\section*{Spin-pairing energy across the half-filled $3p$ shell: P and S}

\subsection*{Model and conventions}

P has the configuration $3p^3$ and S has $3p^4$ outside closed shells; the ions P$^+$ and S$^+$ have $3p^2$ and $3p^3$. Spin--orbit coupling is left out. Closed shells then give the same energy to every state of a given $3p^q$.

The Slater integral and its reduced form for a $p$ shell are
\begin{equation}
F^k=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty \frac{r_<^k}{r_>^{k+1}}\,P^2(r_1)P^2(r_2)\,dr_1dr_2,
\qquad F_2=\frac{F^2}{25},
\end{equation}
where $P(r)$ is the normalised $3p$ radial function, $r_<$ the smaller and $r_>$ the larger of $r_1,r_2$.

Let $\varepsilon_q(S)$ be the mean energy of all states of $l^q$ with spin $S$, measured from the configuration average. Steps 1--3 of the section ``Mended derivation'' derive
\begin{equation}
\varepsilon_q(S)=D\left[\langle S(S+1)\rangle-S(S+1)\right],\qquad
\langle S(S+1)\rangle=\frac{3q}{4}\left[1-\frac{q-1}{4l+1}\right].
\label{eq:spin}
\end{equation}
For $l=1$ and highest spin this gives $\varepsilon_2=\varepsilon_4=-\frac45D$ and $\varepsilon_3=-\frac{12}{5}D$. These spins belong to the single terms $^3P$, $^3P$ and $^4S$, so each mean is a term energy. By Hund's first rule these are the ground terms.

With $I=E(\mathrm{ion})-E(\mathrm{atom})$ and one value of $D$ for all four species,
\begin{equation}
I(\mathrm S)-I(\mathrm P)=g+2\varepsilon_3-\varepsilon_2-\varepsilon_4=g-\frac{16}{5}D .
\label{eq:break}
\end{equation}
Here $g$ is the change from P to S in the ionisation energy taken between configuration averages. Assumed model parameters: $F_2=0.2$ eV for all four species, and $g=2$ eV.

\subsection*{Wrong attempt (its answer is false)}

Take the pairing parameter of a $p$ shell as
\begin{equation}
D=\frac{3}{20}F_2 .
\label{eq:bad}
\end{equation}
This gives $D=0.0300$ eV and $\frac{16}{5}D=0.0960$ eV. Equation (\ref{eq:break}) then yields
\begin{equation}
I(\mathrm S)-I(\mathrm P)=1.90\ \mathrm{eV}.
\end{equation}
False conclusion: the ionisation energy rises from P to S, and there is no drop after half filling.

\subsection*{Symptom}

Apply the same $D$ to $p^2$. By (\ref{eq:spin}), the singlet mean lies $2D$ above the triplet mean, here 0.0600 eV. The terms of $p^2$ follow from
\begin{equation}
E(L)=\sum_{k=0,2}F^k(-1)^L(2l+1)^2
\left(\begin{array}{ccc}l&k&l\\0&0&0\end{array}\right)^{2}
\left\{\begin{array}{ccc}l&l&L\\l&l&k\end{array}\right\},\qquad l=1,
\end{equation}
which gives, apart from the common one-electron energy,
\begin{equation}
E(^3P)=F^0-5F_2,\qquad E(^1D)=F^0+F_2,\qquad E(^1S)=F^0+10F_2 .
\label{eq:terms}
\end{equation}
The lower singlet already lies $6F_2=1.20$ eV above the triplet. The mean of the singlets cannot lie closer than that, so the attempt contradicts its own $F_2$.

\subsection*{Faulty line}

Equation (\ref{eq:bad}) is the fault. The coefficient $\frac{3}{20}$ multiplies $F^2$, not $F_2$. The correct line is
\begin{equation}
D=\frac{3}{20}F^2=\frac{15}{4}F_2 .
\label{eq:good}
\end{equation}

\subsection*{Mended derivation}

\textbf{1. Reduce the repulsion to spins.} Average the repulsion $V$ over all unitary transformations of the $2l+1$ orbitals. The states of $l^q$ with spin $S$ form a subspace invariant under these transformations, so their mean energy is unchanged. For a pair, the singlets (symmetric in the orbitals) and the triplets (antisymmetric) each carry an irreducible representation. By Schur's lemma the averaged repulsion is a constant on each: the mean singlet energy $E_s$ and the mean triplet energy $E_t$. With the projectors $\frac14-\mathbf s_i\cdot\mathbf s_j$ and $\frac34+\mathbf s_i\cdot\mathbf s_j$ (spins in units of $\hbar$),
\begin{equation}
\overline V=\sum_{i<j}\left[\frac{E_s+3E_t}{4}-(E_s-E_t)\,\mathbf s_i\cdot\mathbf s_j\right].
\end{equation}

\textbf{2. Sum over pairs.} Since $\sum_{i<j}\mathbf s_i\cdot\mathbf s_j=\frac12\left[S(S+1)-\frac{3q}{4}\right]$, the energy depends on $S$ through $-D\,S(S+1)$ with
\begin{equation}
D=\frac{E_s-E_t}{2}.
\end{equation}
Subtracting the configuration average gives the first part of (\ref{eq:spin}).

\textbf{3. Average the spin.} The configuration $l^2$ has $(2l+1)(l+1)$ singlet and $3l(2l+1)$ triplet states, so
\begin{equation}
\langle\mathbf s_1\cdot\mathbf s_2\rangle=\frac{-\frac34(l+1)+\frac14\,3l}{4l+1}=-\frac{3}{4(4l+1)} .
\end{equation}
Every pair in the average over $l^q$ has this value. Hence $\langle S(S+1)\rangle=\frac{3q}{4}+q(q-1)\langle\mathbf s_1\cdot\mathbf s_2\rangle$, the second part of (\ref{eq:spin}).

\textbf{4. Find $D$ for $p$.} Weighting (\ref{eq:terms}) by the number of states,
\begin{equation}
E_s=F^0+\frac{5\cdot1+1\cdot10}{6}F_2=F^0+\frac52F_2,\qquad E_t=F^0-5F_2 .
\end{equation}
Half the difference is $\frac{15}{4}F_2$, which is (\ref{eq:good}).

\textbf{5. Locate the break.} For $q\le 2l+1$ and $S=q/2$, (\ref{eq:spin}) becomes
\begin{equation}
\varepsilon_q=-\frac{l+1}{4l+1}\,q(q-1)\,D,\qquad \varepsilon_{4l+2-q}=\varepsilon_q .
\end{equation}
For $p^1$ to $p^6$ the spin part $\varepsilon_{q-1}-\varepsilon_q$ of $I$ is therefore
\begin{equation}
0,\quad \frac45D,\quad \frac85D,\quad -\frac85D,\quad -\frac45D,\quad 0 .
\end{equation}
It falls by $\frac{16}{5}D$ from $p^3$ to $p^4$ and rises by $\frac45D$ at every other step.

\textbf{6. Insert the numbers.} $F^2=5$ eV, $D=0.750$ eV and $\frac{16}{5}D=12F_2=2.40$ eV. Equation (\ref{eq:break}) gives
\begin{equation}
I(\mathrm P)-I(\mathrm S)=\frac{12}{25}F^2-g=0.400\ \mathrm{eV}.
\end{equation}
In the model the ionisation energy drops from P to S. The condition for a drop is $F^2>\frac{25}{12}g$.

\textbf{7. Check with determinants.} For real orbitals $p_x,p_y,p_z$, the Coulomb integral between different orbitals is $J=F^0-2F_2$, the exchange integral is $X=3F_2$, and the repulsion within one orbital is $U=F^0+4F_2=J+2X$. The ground terms have repulsion energies
\begin{equation}
p^2:\ J-X,\qquad p^3:\ 3J-3X,\qquad p^4:\ U+5J-3X=6J-X .
\end{equation}
The configuration average per pair is $(6E_s+9E_t)/15=F^0-2F_2=J$. Thus $\varepsilon_2=\varepsilon_4=-X$ and $\varepsilon_3=-3X$, and the fall is $4X=12F_2$, as in step 6.

\subsection*{Size of the error for P and S}

The slip makes $D$ too small by the factor $F^2/F_2=25$. The error in $I(\mathrm S)-I(\mathrm P)$ is
\begin{equation}
\frac{16}{5}\cdot\frac{3}{20}\,(F^2-F_2)=2.30\ \mathrm{eV}.
\end{equation}
This exceeds the false rise of 1.90 eV, so correcting it reverses the sign: the rise becomes a drop of 0.400 eV. These energies belong to the model with the assumed $F_2$ and $g$.

The line for the correct $D$ crosses zero at $F_2=g/12=0.167$ eV, while the line for the faulty $D$ stays positive over the whole range shown. Both give $I(\mathrm S)-I(\mathrm P)$ from (\ref{eq:break}) as a function of $F_2$, with $g$ held at 2 eV. At the assumed $F_2=0.2$ eV, marked by the vertical line, they lie on opposite sides of zero.

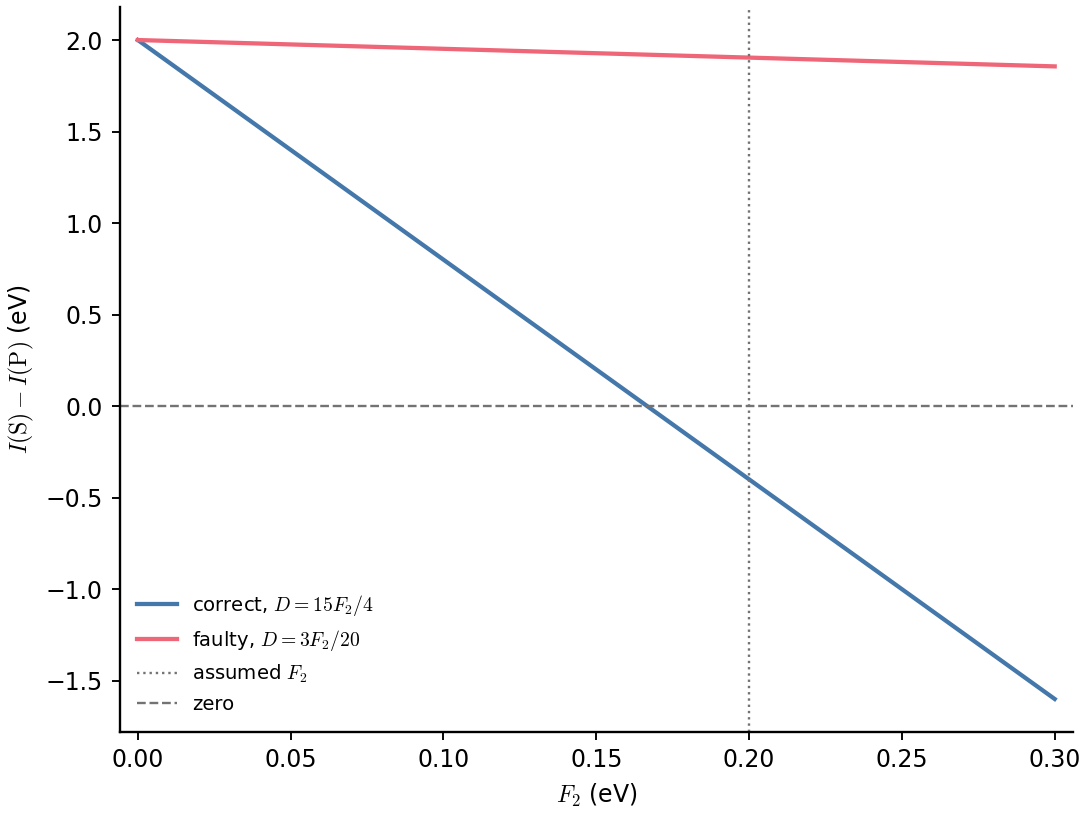

